# Why the work function of jellium vanishes in Thomas-Fermi theory

In pure Thomas-Fermi theory, the work function of jellium is the difference of two energies: the electrostatic step at the surface, which holds electrons in, and the Fermi energy of the bulk, which drives them out. For a neutral half-space these two energies are equal at every density, so the work function is zero. The derivation solves for the surface profile and reads both energies from it.

## 1. Premises and conventions

SI units are used. The elementary charge is $e>0$, an electron carries $-e$, and $m$ is the electron mass. The $x$ axis points out of the metal.

1. **Background.** A rigid positive charge has the number density $n_+(x)=n_0$ for $x<0$ and $n_+(x)=0$ for $x>0$.
2. **Electrons.** They are at zero temperature and not spin-polarised. Their density $n(x)$ depends on $x$ alone.
3. **Energy.** The energy consists of the local kinetic energy of a uniform electron gas and the classical electrostatic energy. There are no exchange, correlation or gradient terms.
4. **Bulk.** As $x\to-\infty$, $n\to n_0$ and the electric field tends to zero.
5. **Neutrality.** The difference $n-n_+$ is integrable over $x$, and its integral is zero.

With the electrostatic potential $\phi(x)$, the potential energy of an electron is $v(x)=-e\phi(x)$. With the chemical potential $\mu$, the work function is

$$W=v(\infty)-\mu .$$

This is the energy needed to take an electron from the chemical potential to rest far outside.

## 2. The Thomas-Fermi equation

**Kinetic energy.** A uniform gas fills all wave vectors up to $k_F$, with two spin states each. Counting states gives $n=k_F^3/(3\pi^2)$. The kinetic energy per volume is

$$t=\frac{2}{(2\pi)^3}\int_0^{k_F}\frac{\hbar^2k^2}{2m}\,4\pi k^2\,dk=\frac{\hbar^2k_F^5}{10\pi^2m}
=\frac{3\hbar^2}{10m}(3\pi^2)^{2/3}n^{5/3}.$$

Its derivative is the local Fermi energy:

$$\frac{dt}{dn}=\frac{\hbar^2}{2m}(3\pi^2n)^{2/3}.$$

In the bulk this equals

$$E_F=\frac{\hbar^2}{2m}(3\pi^2n_0)^{2/3}.$$

**Electrostatic energy.** Let a localised rearrangement $\delta n$ conserve the number of electrons, so that $\int\delta n\,dx=0$. The change $\delta\phi'$ of the potential gradient then vanishes outside the rearranged region. Per unit area, the electrostatic energy changes by

$$\varepsilon_0\int\phi'\,\delta\phi'\,dx+\frac{\varepsilon_0}{2}\int(\delta\phi')^2dx .$$

Integrating the first term by parts and using $\varepsilon_0\,\delta\phi''=e\,\delta n$ turns it into $-e\int\phi\,\delta n\,dx=\int v\,\delta n\,dx$.

**Condition for the minimum.** Where electrons are present, the first-order energy change must vanish for every $\delta n$ with zero integral. Hence $dt/dn+v$ has one constant value, which is $\mu$. Where $n=0$, electrons can only be added, and this must not lower the energy. Since $dt/dn=0$ there, the condition is $v\ge\mu$.

These conditions are also sufficient. The function $t(n)$ is convex and the second electrostatic term is not negative, so any allowed rearrangement changes the energy by at least

$$\int\left(\frac{dt}{dn}+v\right)\delta n\,dx\ \ge\ \mu\int\delta n\,dx=0 .$$

**Compact form.** Define

$$u(x)=\mu-v(x).$$

Where $u>0$, it is the local Fermi energy. Both cases of the minimum condition are contained in

$$n=n_0\left(\frac{u_+}{E_F}\right)^{3/2},\qquad u_+=\max(u,0).$$

The work function becomes $W=-u(\infty)$. The task is to find the limit of $u$ outside the metal.

## 3. Scaling out the density

The charge density is $e(n_+-n)$. Poisson's equation $\phi''=-e(n_+-n)/\varepsilon_0$, together with $u=\mu+e\phi$, gives

$$u''=\frac{e^2}{\varepsilon_0}(n-n_+).$$

Introduce the scaled variables

$$y=\frac{u}{E_F},\qquad s=\frac{x}{\ell},\qquad \ell=\sqrt{\frac{\varepsilon_0E_F}{e^2n_0}} .$$

From here on, a prime on $y$ denotes a derivative with respect to $s$. The equation becomes

$$y''=\begin{cases}y_+^{3/2}-1, & s<0,\\[2pt] y_+^{3/2}, & s>0.\end{cases}$$

The charge density is finite, so $y$ and $y'$ are continuous at $s=0$. Premise 4 requires $y\to1$ and $y'\to0$ as $s\to-\infty$.

Premise 5 gives the condition on the other side. The total charge is zero, so by Gauss's law the field far outside equals the field deep inside. That field is zero, and therefore $y'\to0$ as $s\to\infty$.

No density remains in the scaled problem. The ratio $W/E_F=-y(\infty)$ is thus the same number for every $n_0$.

## 4. The value at the edge of the background

Multiply each equation by $y'$ and integrate once.

**Inside, $s<0$.** The bulk conditions fix the constant of integration:

$$\tfrac12y'^2=\tfrac25y_+^{5/2}-y+\tfrac35 .$$

At $y=1$ the right side is $\tfrac25-1+\tfrac35=0$, as required.

**Outside, $s>0$.** The integral is

$$\tfrac12y'^2=\tfrac25y_+^{5/2}+C .$$

Since $y'\to0$ far outside, $y_+^{5/2}$ tends to a constant, and so does the electron density. An integrable density can tend to no constant other than zero. Hence $y_+\to0$ and $C=0$.

**Matching.** At $s=0$ both expressions for $\tfrac12y'^2$ must agree:

$$\tfrac25y_+(0)^{5/2}-y(0)+\tfrac35=\tfrac25y_+(0)^{5/2}.$$

The terms with the power $5/2$ cancel, and

$$y(0)=\tfrac35 .$$

At the edge of the background, the local Fermi energy is three fifths of its bulk value.

**Physical reading.** The pressure of the electron gas is $p=n\,dt/dn-t=\tfrac25nu$. Multiplying the outside integral by $n_0E_F$ and writing $\mathcal E$ for the electric field gives

$$\tfrac12\varepsilon_0\mathcal E^2=p .$$

At each point outside, the electric tension that pulls the electrons back balances their pressure.

## 5. The profile outside and the work function

The condition $y_+\to0$ alone leaves open whether $y$ ends at zero or at a negative value. A negative value would mean a positive work function. The explicit solution decides.

At $s=0$, $y$ is positive. As long as it stays positive, $y'^2=\tfrac45y^{5/2}$ is not zero, so $y'$ keeps its sign. A positive sign would make $y$ grow, in conflict with $y_+\to0$. Therefore

$$y'=-\frac{2}{\sqrt5}\,y^{5/4}.$$

Divide by $-4y^{5/4}$ to obtain

$$\frac{d}{ds}\,y^{-1/4}=\frac{1}{2\sqrt5}.$$

The quantity $y^{-1/4}$ grows linearly from its value at $s=0$. In terms of $x$,

$$\boxed{\,u(x)=\frac{3}{5}\,\frac{E_F}{(1+x/b)^4},\qquad b=2\sqrt5\left(\frac53\right)^{1/4}\ell,\qquad x>0\,}$$

This function is positive at every finite $x$. It therefore never reaches the region of negative $u$, and its limit is zero:

$$\boxed{\,W=-u(\infty)=0\,}$$

The density outside follows as $n=n_0(3/5)^{3/2}(1+x/b)^{-6}$. It has no sharp edge and is integrable, as premise 5 demands.

## 6. The profile inside completes the solution

It remains to show that the bulk can be joined to $y(0)=\tfrac35$. Set $w=\sqrt y$. The right side of the inside integral factorises:

$$\tfrac25w^5-w^2+\tfrac35=\tfrac15(1-w)^2P(w),\qquad P(w)=2w^3+4w^2+6w+3 .$$

For $w\ge0$ the polynomial $P$ is positive, so $y'$ can vanish only at $w=1$. Its sign at $s=0$ is negative, by continuity with the outside. Going into the metal, $y$ therefore rises from $\tfrac35$ towards 1. With $y'=2ww'$,

$$2w\,\frac{dw}{ds}=-(1-w)\sqrt{\tfrac25P(w)} ,$$

and separation of variables gives

$$s(w)=-\int_{\sqrt{3/5}}^{w}\frac{2q\,dq}{(1-q)\sqrt{\tfrac25P(q)}} .$$

The integral diverges logarithmically as $w\to1$. The bulk value is thus reached as $s\to-\infty$, as premise 4 requires. Near the bulk, $P(1)=15$ gives $1-w\propto e^{\sqrt{3/2}\,s}$, so the disturbance decays exponentially.

The inside and outside pieces have the same slope at $s=0$, and $y'$ vanishes at both ends. The integral of $y''=(n-n_+)/n_0$ over all $s$ is therefore zero, and the complete solution is neutral.

## 7. The dipole step equals the Fermi energy

The electrostatic step for an electron leaving the metal is

$$D=v(\infty)-v(-\infty).$$

Deep inside, $\mu-v(-\infty)=E_F$. The definition of the work function then becomes $W=D-E_F$, and $W=0$ means $D=E_F$.

The charge distribution gives the same answer directly. Since $v'=-u'$, integration by parts yields

$$D=-\int_{-\infty}^{\infty}u'(x)\,dx=\int_{-\infty}^{\infty}x\,u''(x)\,dx=\frac{e^2}{\varepsilon_0}\int_{-\infty}^{\infty}x\,(n-n_+)\,dx .$$

The boundary term $xu'$ vanishes at both ends, because $u'$ falls as $x^{-5}$ outside and exponentially inside. In scaled form, the two sides of the surface contribute

$$\int_0^\infty s\,y''\,ds=y(0)-y(\infty)=\tfrac35,\qquad
\int_{-\infty}^0 s\,y''\,ds=y(-\infty)-y(0)=\tfrac25 .$$

Electrons spilled into the vacuum supply three fifths of the step. The depleted layer behind the edge supplies two fifths. Together,

$$D=\left(\tfrac35+\tfrac25\right)E_F=E_F .$$

A denser jellium has a larger Fermi energy, and its dipole step rises by the same amount.

**Consequence for two electrodes.** Take two neutral jellium electrodes of different densities, separated by a vacuum gap so wide that each surface has the half-space profile. For each one, the vacuum level lies at its own chemical potential. Connecting them by a wire aligns the chemical potentials and with them the vacuum levels. The contact potential difference $(W_1-W_2)/e$ is zero, whatever the two densities.

## 8. Numerical illustration: jellium at the density parameter of Mg

Take the given density parameter for Mg, $r_s$ = 2.66 bohr. It is the radius of a sphere that holds one electron, so $n_0=3/(4\pi r_s^3)$. The results below belong to the jellium model at this density.

| Quantity | Formula | Value |
|---|---|---|
| Bulk density | $n_0=3/(4\pi r_s^3)$ | 8.56 × 10²² cm⁻³ |
| Fermi energy | $E_F=\hbar^2(3\pi^2n_0)^{2/3}/(2m)$ | 7.082 eV |
| Scaling length | $\ell=\sqrt{\varepsilon_0E_F/(e^2n_0)}$ | 0.0676 nm |
| Decay length outside | $b=2\sqrt5\,(5/3)^{1/4}\,\ell$ | 0.344 nm |
| Electrons beyond the edge, per area | $\int_0^\infty n\,dx$ | 2.73 × 10¹⁴ cm⁻² |

Numerical integration of the charge profile gives the two parts of the dipole step:

- spilled electrons, $x>0$: 4.249 eV
- depleted layer, $x<0$: 2.833 eV
- total: $D$ = 7.082 eV

The total agrees with the Fermi energy in the table, so $W=D-E_F=0$.

The approach to the vacuum level can be followed with $u(x)=v(\infty)-v(x)$, which holds because $v(\infty)=\mu$. It is the energy still to be climbed at a distance $x$ from the edge:

| $x$ (nm) | $u(x)$ (eV) | $n(x)/n_0$ |
|---|---|---|
| 0 | 4.25 | 0.465 |
| 0.5 | 0.117 | 0.00212 |
| 1 | 0.0182 | 1.30 × 10⁻⁴ |
| 2 | 0.00196 | 4.62 × 10⁻⁶ |

The remaining energy falls towards zero as $x^{-4}$ and stays positive at each finite distance. The electron potential energy thus rises to the chemical potential and ends there, which gives this jellium surface a work function of zero.

Jellium at the density parameter of Mg, $r_s$ = 2.66 bohr, is compared with a denser one at $r_s$ = 2 bohr and a more dilute one at $r_s$ = 4 bohr, in a plot of the electron potential energy $v(x)-\mu=-u(x)$ outside the edge. The denser the jellium, the lower its curve starts at $x=0$. All three curves nevertheless rise towards the same level, the chemical potential, and none of them crosses it.

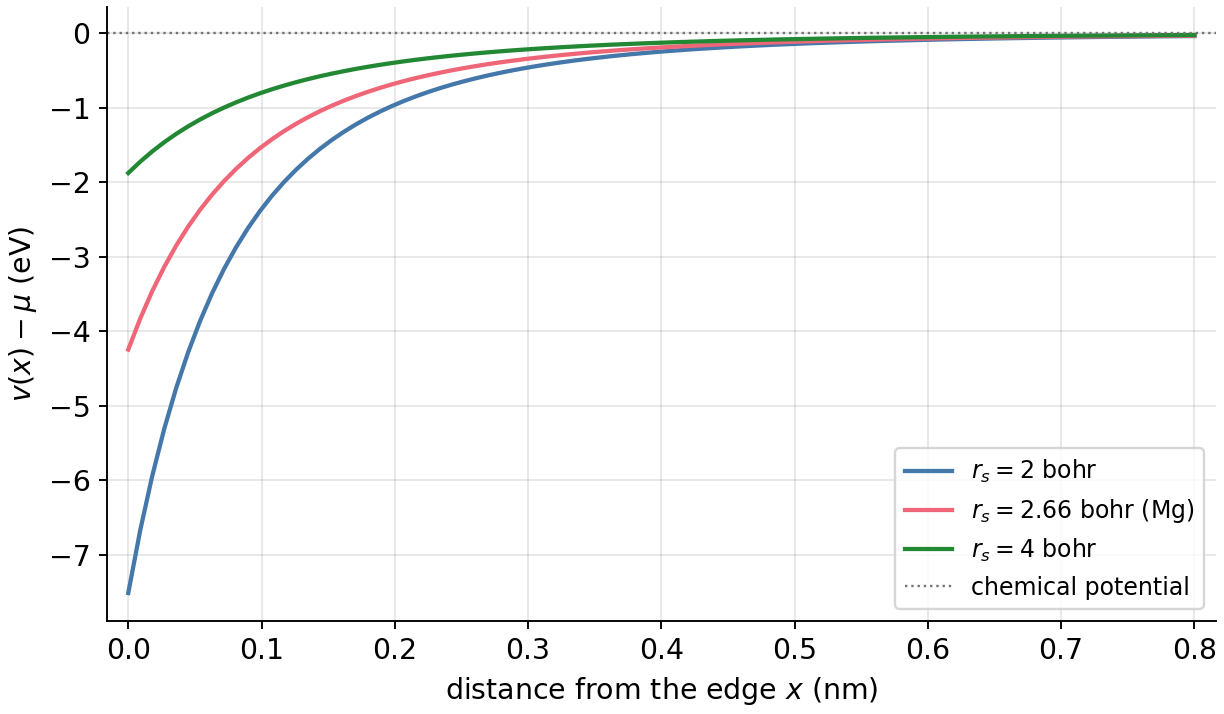

